# Raman activities of CF₄ from bond polarisabilities: the missing rotation term

## Model and conventions

Four bonds join a central atom X of mass $M$ to atoms Y of mass $m$. Bond $i$ has length $r_i$ (equilibrium value $r$) and unit vector $\mathbf e_i$ from X to Y. The model writes the molecular polarisability as

$$\boldsymbol\alpha=\sum_{i=1}^{4}\left[\alpha_\perp(r_i)\,\mathbf 1+\big(\alpha_\parallel(r_i)-\alpha_\perp(r_i)\big)\,\mathbf e_i\mathbf e_i^T\right].$$

Each bond tensor depends on its own length and follows its own axis. Polarisabilities are given as volumes, $\alpha_{\rm SI}/(4\pi\varepsilon_0)$. A prime on $\alpha_\parallel,\alpha_\perp$ means $d/dr$; a prime on a molecular quantity means $\partial/\partial Q$ at equilibrium, with $Q$ a mass-weighted normal coordinate. Three abbreviations help:

$$P=\alpha_\parallel'+2\alpha_\perp',\qquad \delta=\alpha_\parallel'-\alpha_\perp',\qquad \kappa=\frac{\alpha_\parallel-\alpha_\perp}{r}.$$

The mean derivative is $a'=\tfrac13\,\mathrm{tr}\,\boldsymbol\alpha'$, and the anisotropy is

$$g'^2=\tfrac12\left[(\alpha'_{xx}-\alpha'_{yy})^2+(\alpha'_{yy}-\alpha'_{zz})^2+(\alpha'_{zz}-\alpha'_{xx})^2\right]+3\left[\alpha'^2_{xy}+\alpha'^2_{yz}+\alpha'^2_{zx}\right].$$

The non-resonant Raman activity is $S=\sum(45a'^2+7g'^2)$, summed over degenerate components. It excludes frequency and thermal factors.

The equilibrium directions are $(1,1,1)$, $(1,-1,-1)$, $(-1,1,-1)$ and $(-1,-1,1)$, each divided by $\sqrt3$. They satisfy $\sum_i\mathbf e_i\mathbf e_i^T=\tfrac43\mathbf 1$.

**Displacements.**

- **A₁:** every bond stretches by $Q/(2\sqrt m)$.
- **E:** X rests and atom $i$ moves by $\mathbf u_i=Q\,\mathbf D\mathbf e_i/\sqrt{8m}$, with $\mathbf D=\mathrm{diag}(-1,-1,2)$. The partner component has $\mathbf D=\sqrt3\,\mathrm{diag}(1,-1,0)$. In both cases $\mathbf e_i\cdot\mathbf D\mathbf e_i=0$ and $|\mathbf D\mathbf e_i|^2=2$, so the motion is perpendicular to the bonds and $Q$ is correctly normalised.
- **F₂, $z$ component:** let $\sigma_i=\sqrt3\,e_{iz}=\pm1$ and $\mathbf t_i=\hat{\mathbf z}-e_{iz}\mathbf e_i$. The stretching and bending coordinates, both lengths, are

$$S_3=\tfrac12\sum_i\sigma_i\mathbf e_i\cdot(\mathbf u_i-\mathbf u_X),\qquad S_4=\sqrt{\tfrac38}\sum_i\mathbf t_i\cdot(\mathbf u_i-\mathbf u_X).$$

The two F₂ normal modes of this component follow from $S_j=\sum_k L_{jk}Q_k$. The matrix $L$ depends on the force constants, but its normalisation fixes $LL^T=G$. Since $\sum_i\sigma_i\mathbf e_i=\tfrac{4}{\sqrt3}\hat{\mathbf z}$ and $\sum_i\mathbf t_i=\tfrac83\hat{\mathbf z}$,

$$G_{33}=\frac1m+\frac{4}{3M},\qquad G_{44}=\frac1m+\frac{8}{3M},\qquad G_{34}=\frac{4\sqrt2}{3M}.$$

## Wrong attempt: bond directions held fixed

**This derivation is wrong.** It differentiates the bond sum through the lengths alone:

$$\delta\boldsymbol\alpha=\sum_i\delta r_i\left[\alpha_\perp'\mathbf 1+(\alpha_\parallel'-\alpha_\perp')\mathbf e_i\mathbf e_i^T\right].\qquad\text{(wrong)}$$

For A₁ it gives $a'=2P/(3\sqrt m)$ and $g'=0$.

For E, every $\delta r_i$ vanishes to first order. The attempt therefore concludes that $g'=0$ and $S_E=0$.

For F₂, $\delta r_i=\sigma_iS_3/2$, which gives $\delta\alpha_{xy}=\tfrac23\delta\,S_3$. Summing $g'^2=3\alpha'^2_{xy}$ over both modes and all three components gives

$$S_{F_2}=28\,\delta^2\left(\frac1m+\frac{4}{3M}\right).\qquad\text{(wrong)}$$

The wrong answer is thus a Raman-inactive E mode and an F₂ activity without $\kappa$.

## The symptom

Insert the first E displacement into the original bond sum before differentiating. With $\epsilon=Q/(r\sqrt{8m})$, every bond has length $r\sqrt{1+2\epsilon^2}$, and

$$\alpha_{zz}-\alpha_{xx}=(\alpha_\parallel-\alpha_\perp)\,\frac{8\epsilon+4\epsilon^2}{1+2\epsilon^2},$$

where the bond polarisabilities are taken at the new length. That length changes in second order, so the slope at $\epsilon=0$ is $8(\alpha_\parallel-\alpha_\perp)$, evaluated at $r$. The wrong attempt gives slope zero. The two disagree whenever $\alpha_\parallel\ne\alpha_\perp$ at equilibrium.

## The faulty line

The error is the first equation marked "wrong". The product $\mathbf e_i\mathbf e_i^T$ also varies when a bond turns. The complete differential is

$$\delta\boldsymbol\alpha=\sum_i\left\{\delta r_i\left[\alpha_\perp'\mathbf 1+\delta\,\mathbf e_i\mathbf e_i^T\right]+(\alpha_\parallel-\alpha_\perp)\left(\delta\mathbf e_i\,\mathbf e_i^T+\mathbf e_i\,\delta\mathbf e_i^T\right)\right\}.$$

Here $\delta\mathbf e_i$ is the part of $\mathbf u_i-\mathbf u_X$ perpendicular to the bond, divided by $r$.

## Mended derivation

**A₁.** The bonds do not turn. With $\sum_i\mathbf e_i\mathbf e_i^T=\tfrac43\mathbf 1$,

$$a'=\frac{1}{2\sqrt m}\left(4\alpha_\perp'+\tfrac43\delta\right)=\frac{2(\alpha_\parallel'+2\alpha_\perp')}{3\sqrt m},\qquad g'=0,\qquad S_{A_1}=\frac{20P^2}{m}.$$

**E.** Now $\delta\mathbf e_i=Q\,\mathbf D\mathbf e_i/(r\sqrt{8m})$, so

$$\boldsymbol\alpha'=\frac{\kappa}{\sqrt{8m}}\sum_i\left(\mathbf D\mathbf e_i\mathbf e_i^T+\mathbf e_i\mathbf e_i^T\mathbf D\right)=\frac{8\kappa}{3\sqrt{8m}}\,\mathbf D.$$

The squared anisotropy of either $\mathbf D$ is 9. Hence each component has

$$g'^2=\frac{8(\alpha_\parallel-\alpha_\perp)^2}{m r^2},\qquad a'=0,\qquad S_E=\frac{112\,\kappa^2}{m}.$$

**F₂.** The bending coordinate turns the bonds by $\delta\mathbf e_i=\sqrt{3/8}\,S_4\mathbf t_i/r$. Each bond contributes $-2e_{ix}e_{iy}e_{iz}=-2/(3\sqrt3)$ to the $xy$ element of $\mathbf t_i\mathbf e_i^T+\mathbf e_i\mathbf t_i^T$. Adding the stretching part gives

$$\delta\alpha_{xy}=\tfrac23\left(\delta\,S_3-\sqrt2\,\kappa\,S_4\right).$$

For each component of mode $k$, therefore, $a'=0$ and

$$g_k'^2=\tfrac43\left(\delta\,L_{3k}-\sqrt2\,\kappa\,L_{4k}\right)^2.$$

The force constants set how the two terms mix in each mode. They drop out of the sum over both modes, because $LL^T=G$:

$$S_{F_2}=28\left[\frac{\delta^2+2\kappa^2}{m}+\frac{4(\delta-2\kappa)^2}{3M}\right].$$

## Size of the error for CF₄

The masses are $M=$ 12 amu and $m=$ 18.998 amu. The bond parameters are assumed: $r=$ 1.3 Å, $\alpha_\parallel-\alpha_\perp=$ 0.5 Å³, $\alpha_\parallel'=$ 1.2 Å² and $\alpha_\perp'=$ 0.3 Å². The activities below therefore belong to this CF₄ model.

| Species | Wrong $S$ (Å⁴/amu) | Mended $S$ (Å⁴/amu) |
|---|---:|---:|
| A₁ | 3.41 | 3.41 |
| E, both components | 0 | 0.872 |
| F₂, both modes, all components | 3.71 | 1.68 |

The slip removes the whole E activity, which in the model equals 25.6 % of the A₁ activity. It also raises the summed F₂ activity by 121 %.

The opposite signs of these errors follow from the F₂ difference:

$$S_{F_2}^{\rm wrong}-S_{F_2}=28\kappa\left[\frac{16(\delta-\kappa)}{3M}-\frac{2\kappa}{m}\right].$$

For $\kappa>0$ this is positive when $\delta>\kappa\,[1+3M/(8m)]$. In the model, $\delta=$ 0.900 Å² exceeds the threshold of 0.476 Å². The omitted rotation term then cancels part of the stretching contribution, so leaving it out makes the F₂ sum too large.

The mended F₂ curve dips below the wrong, constant value and crosses it again at $\alpha_\parallel-\alpha_\perp=$ 0.946 Å³, beyond which the slip makes the F₂ sum too small. Plotted are the summed F₂ activities and the mended E activity against the equilibrium bond anisotropy, with the masses, $r=$ 1.3 Å, $\alpha_\parallel'=$ 1.2 Å² and $\alpha_\perp'=$ 0.3 Å² held fixed. The E activity, which the wrong attempt sets to zero, grows as the square of the anisotropy.

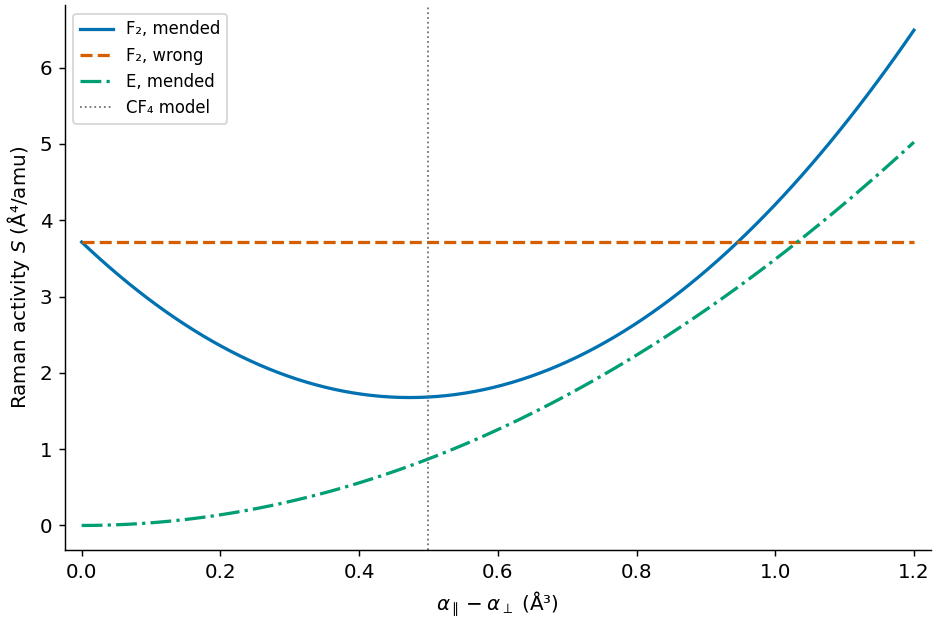

